# Spectral roughness limit for complete bonding

**Student:** Two silicon nitride faces have a small rms height. Surely that number decides whether they can close completely?

**Lecturer:** It decides half of it. Let me fix the premises first. Two thick, linearly elastic, isotropic bodies meet without external load or shear traction. Slopes are small, and adhesion acts at contact, with work of adhesion $W$ per area. The combined roughness $h(\mathbf r)$ is the sum of the two outward heights, with its mean removed. Its isotropic spectrum obeys

$$\int C(q)\,d^2q=\langle h^2\rangle\equiv h_r^2 .$$

For uncorrelated faces, $C=C_1+C_2$. The combined modulus is $1/E^*=(1-\nu_1^2)/E_1+(1-\nu_2^2)/E_2$.

**Student:** Then dimensional analysis should give the elastic cost.

**Lecturer:** It gives its form. Let the roughness extend from $q_0$ to $q_1=sq_0$, with Hurst exponent $H$. Linear elasticity makes the stored energy per area, $U$, proportional to $E^*$ and quadratic in height. One inverse length is still missing, so

$$U=E^*h_r^2q_0\,f(s,H).$$

Comparing this with $W$ leaves the group $\Lambda=E^*h_r^2q_0/W$, together with $s$ and $H$.

## The factor one quarter

**Student:** Dimensions cannot give you $f$.

**Lecturer:** No, so we use the Boussinesq solution: a normal pressure $p$ displaces a half-space surface by $\frac{1-\nu^2}{\pi E}\int p(\mathbf r')/|\mathbf r-\mathbf r'|\,d^2r'$. The Fourier transform of $e^{-\kappa r}/r$ is $2\pi/\sqrt{\kappa^2+q^2}$, which tends to $2\pi/q$ as $\kappa\to0$. Adding both bodies gives

$$u(\mathbf q)=\frac{2}{E^*q}\,p(\mathbf q),\qquad p(\mathbf q)=\frac{E^*q}{2}\,u(\mathbf q).$$

Full contact requires $u=h$ for every $q\neq0$. The mean gap is removed by rigid translation, at no elastic cost. The stored energy is half of pressure times displacement:

$$U=\tfrac12\langle pu\rangle=\frac{E^*}{4}\int qC(q)\,d^2q .$$

For a single wave $h=A\cos qx$, this is $E^*qA^2/8$, since $\langle h^2\rangle=A^2/2$.

Relative to separated, unstressed bodies, full contact has energy $-W+U$ per area. The effective adhesion is therefore

$$W_{\rm eff}=W-\frac{E^*}{4}\int qC(q)\,d^2q .$$

Full closure has lower energy than separation exactly when $W_{\rm eff}>0$.

**Student:** So a positive value guarantees complete bonding.

**Lecturer:** It guarantees that full contact beats separation. Partial contact is a third competitor. Suppose one quarter of the area consists of very large rough patches with $U=2W$, and the rest is smooth. Full contact has average energy $-W+\frac14(2W)=-W/2$. Opening the rough patches gives $-3W/4$, because the elastic edge cost per area vanishes as the patches grow. Here $W_{\rm eff}=W/2$ is positive, yet full contact is not the minimum. Positivity is necessary, but it is not sufficient.

## A self-affine spectrum

**Student:** Fine. Where does the Hurst exponent enter?

**Lecturer:** Take $C(q)=C_0(q/q_0)^{-2-2H}$ between $q_0$ and $q_1$, and zero outside, with $0<H<1$. Normalization gives

$$C_0=\frac{Hh_r^2}{\pi q_0^2(1-s^{-2H})}.$$

Now define $m$ as the height-weighted mean wavenumber divided by $q_0$:

$$m(s,H)=\frac{\int qC\,d^2q}{q_0\int C\,d^2q}
=\frac{2H}{1-2H}\,\frac{s^{1-2H}-1}{1-s^{-2H}} .$$

At $H=1/2$ the formula is understood as a limit. The result becomes

$$\frac{W_{\rm eff}}{W}=1-\frac{\Lambda m}{4},\qquad
h_c=2\sqrt{\frac{W}{E^*q_0m}},$$

where $h_c$ is the rms height at which $W_{\rm eff}=0$.

**Student:** What are the small and large regimes of $W$, $E^*$ and $h_r$?

**Lecturer:** They act through $\Lambda$. For $\Lambda\ll4/m$, the adhesion stays near $W$, and its leading correction is $-\Lambda mW/4$. For $\Lambda\gg4/m$, the elastic term dominates: $W_{\rm eff}\simeq-E^*h_r^2q_0m/4$, with $+W$ as the correction. The crossover is $\Lambda=4/m$. Doubling $h_r$ quadruples the elastic cost; doubling $E^*$ doubles it.

## Narrow and broad bands

**Student:** And if the band is narrow, $H$ should not matter.

**Lecturer:** Check it by expanding in $\ln s$. The numerator gives $(s^{1-2H}-1)/(1-2H)\simeq\ln s\,[1+\frac{1-2H}{2}\ln s]$. The other factor gives $2H/(1-s^{-2H})\simeq(1+H\ln s)/\ln s$. Hence

$$m=1+\tfrac12\ln s+O(\ln^2s),\qquad s\to1 .$$

The exponent cancels through first order, so you are right to that order.

For a broad band with $H<1/2$, factor out the growing power:

$$m=\frac{2H}{1-2H}s^{1-2H}\,\frac{1-s^{-(1-2H)}}{1-s^{-2H}} .$$

The leading relative correction is $-s^{-(1-2H)}$ for $1/4<H<1/2$, and $+s^{-2H}$ for $H<1/4$. At $H=1/4$ the two cancel, leaving $m=\sqrt s$.

For $H>1/2$, the broad-band limit is finite:

$$m\simeq\frac{2H}{2H-1}\left[1-s^{-(2H-1)}\right].$$

**Student:** So $H=1/2$ is a sharp boundary?

**Lecturer:** At finite $s$ it is smooth. Write $\delta=1-2H$ and $L=\ln s$. Near the boundary,

$$m=\frac{L}{1-1/s}\left[1+\delta\left(\frac L2-1+\frac{L}{s-1}\right)+O(\delta^2)\right].$$

I define the crossover by $|1-2H|\ln s=1$, where the growing or decaying power has changed by a factor $e$. This gives a band ratio $s_\times=e^{1/|1-2H|}$ at fixed $H$, or a half-width $1/(2\ln s)$ around $H=1/2$ at fixed $s$.

At the other end, $H\to0$, the expansion is

$$m=\frac{s-1}{L}\left[1+H\left(2-L\frac{s+1}{s-1}\right)+O(H^2)\right].$$

At $H\to1$, $m\to2s/(s+1)$. If $s\to\infty$ is taken first, then $m=2+2(1-H)+O((1-H)^2)$.

## Numbers for the nitride model

**Student:** Put in exponent 0.3.

**Lecturer:** Then $1-2H=2/5$ and $2H=3/5$. Short waves control the broad-band cost, and

$$m=\frac32\,\frac{s^{2/5}-1}{1-s^{-3/5}} .$$

I use a model of two identical silicon nitride bodies. The assumed parameters are Young's modulus 200 GPa, Poisson ratio 0.25, work of adhesion 0.1 J/m², combined rms height 0.2 nm and longest wavelength 1000 nm. The combined modulus is $E^*=E/[2(1-\nu^2)]$, or 107 GPa. For the shortest wavelength $\lambda_1=2\pi/q_1$, I compare three assumed values:

| $\lambda_1$ (nm) | $s$ | $m$ | $1+\frac12\ln s$ | $\frac32s^{2/5}$ | $\frac32(s^{2/5}-1)$ |
|---|---|---|---|---|---|
| 500 | 2 | 1.41 | 1.35 | 1.98 | 0.479 |
| 50 | 20 | 4.16 | 2.50 | 4.97 | 3.47 |
| 5 | 200 | 11.5 | 3.65 | 12.5 | 11.0 |

The crossover ratio $s_\times$ is 12.2. The last row lies above it, and there the corrected power law is closer to $m$ than the bare one.

**Student:** Does that last surface pass?

**Lecturer:** Yes, by the necessary condition. With the shortest wavelength at 5 nm, $\Lambda$ is 0.268 and its threshold $4/m$ is 0.349. The elastic cost is 0.0768 J/m², leaving $W_{\rm eff}$ at 0.0232 J/m². The limiting height $h_c$ is 0.228 nm. Raise the assumed rms height to 0.3 nm, and $W_{\rm eff}$ becomes −0.0729 J/m². Full closure then costs more energy than separation.

**Student:** How sensitive is this to $H$? Perhaps the exponent hardly matters.

**Lecturer:** Keep the same $s$ and rms height, and compare:

| $H$ | $m$ | value |
|---|---|---|
| $\to0$ | $(s-1)/\ln s$ | 37.6 |
| $1/4$ | $\sqrt s$ | 14.1 |
| 0.3 | full formula | 11.5 |
| $1/2$ | $\ln s/(1-1/s)$ | 5.32 |
| $\to1$ | $2s/(s+1)$ | 1.99 |

The crossover half-width around $H=1/2$ is 0.0944. Our exponent lies farther from $1/2$ than that, on the short-wave side.

## The short-wave objection

**Student:** I still object. The finest ripples have tiny amplitudes. Why not ignore them?

**Lecturer:** Cut the same spectrum at 50 nm instead of 5 nm. Keep $C_0$ fixed, because the surface itself has not changed. The retained shares are

$$\frac{h_{\rm cut}}{h_r}=\sqrt{\frac{1-s_{\rm cut}^{-2H}}{1-s^{-2H}}},\qquad
\frac{U_{\rm cut}}{U}=\frac{s_{\rm cut}^{1-2H}-1}{s^{1-2H}-1}.$$

The cut spectrum retains 93.3 percent of the rms height, but 31.6 percent of the elastic energy. It would suggest an effective adhesion of 0.0757 J/m², instead of 0.0232 J/m². The weight $q$ in the integral makes the difference.

**Student:** Then letting $q_1$ grow must eventually forbid closure.

**Lecturer:** At fixed $h_r$ and $q_0$, yes, within this model, if $H\le1/2$, because $m$ then grows without bound. The threshold satisfies $m(s_c,H)=4/\Lambda$. For $H<1/2$, the bare broad-band law gives

$$s_c\simeq\left[\frac{2(1-2H)}{H\Lambda}\right]^{1/(1-2H)} .$$

Keeping the leading correction for $1/4<H<1/2$ replaces the bracket by $1+2(1-2H)/(H\Lambda)$. Here the bare estimate is 312, the corrected estimate is 397 and the root of the full equation is 371. The root corresponds to a shortest wavelength of 2.69 nm.

How much rms height can the faces have as finer waves are included? The plot shows $h_c$ against $\lambda_1$ for three exponents, with $W$ held at 0.1 J/m², $E^*$ at 107 GPa and the longest wavelength at 1000 nm. Towards short $\lambda_1$ the limit falls most for $H$ = 0.3, and only that curve drops below the assumed $h_r$ of 0.2 nm in the plotted range, crossing it at the root just found.

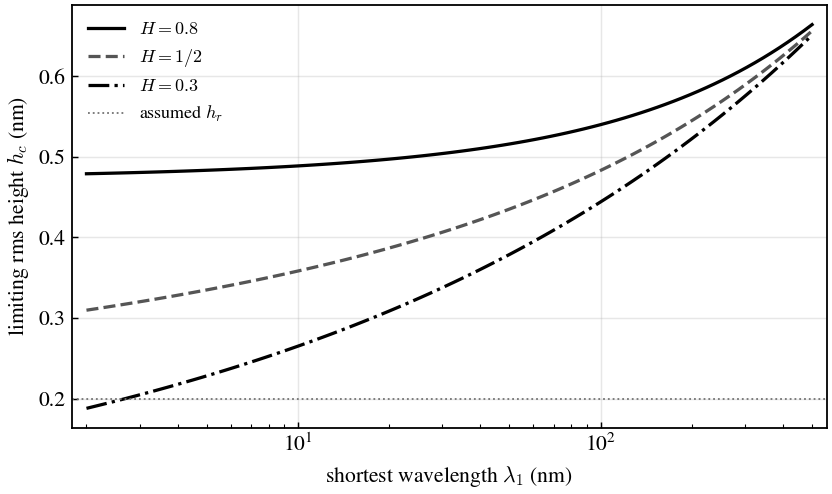

**Student:** Do the slopes remain small there? Otherwise you have left your own premises.

**Lecturer:** The mean-square slope is

$$\int q^2C\,d^2q=h_r^2q_0^2\,\frac{H}{1-H}\,\frac{s^{2-2H}-1}{1-s^{-2H}} .$$

Its square root is 0.0343 for the chosen surface and 0.0525 at the threshold cutoff. Both are below one tenth, so the sign change occurs at small slope.

**Student:** Then give me the scaling law for the allowed roughness.

**Lecturer:** For $1/4<H<1/2$ and a broad band,

$$h_c\simeq2\sqrt{\frac{W(1-2H)}{2HE^*}}\;q_0^{-H}q_1^{-(1/2-H)}
\left[1+\tfrac12s^{-(1-2H)}\right].$$

With $H=3/10$, the leading dependence is $h_c\propto W^{1/2}E^{*-1/2}q_0^{-3/10}q_1^{-1/5}$. Extending the roughness to ten times larger $q_1$ multiplies the leading limit by 0.631. The rms height sets the scale of the elastic cost, and the spectrum sets the wavenumber that multiplies it.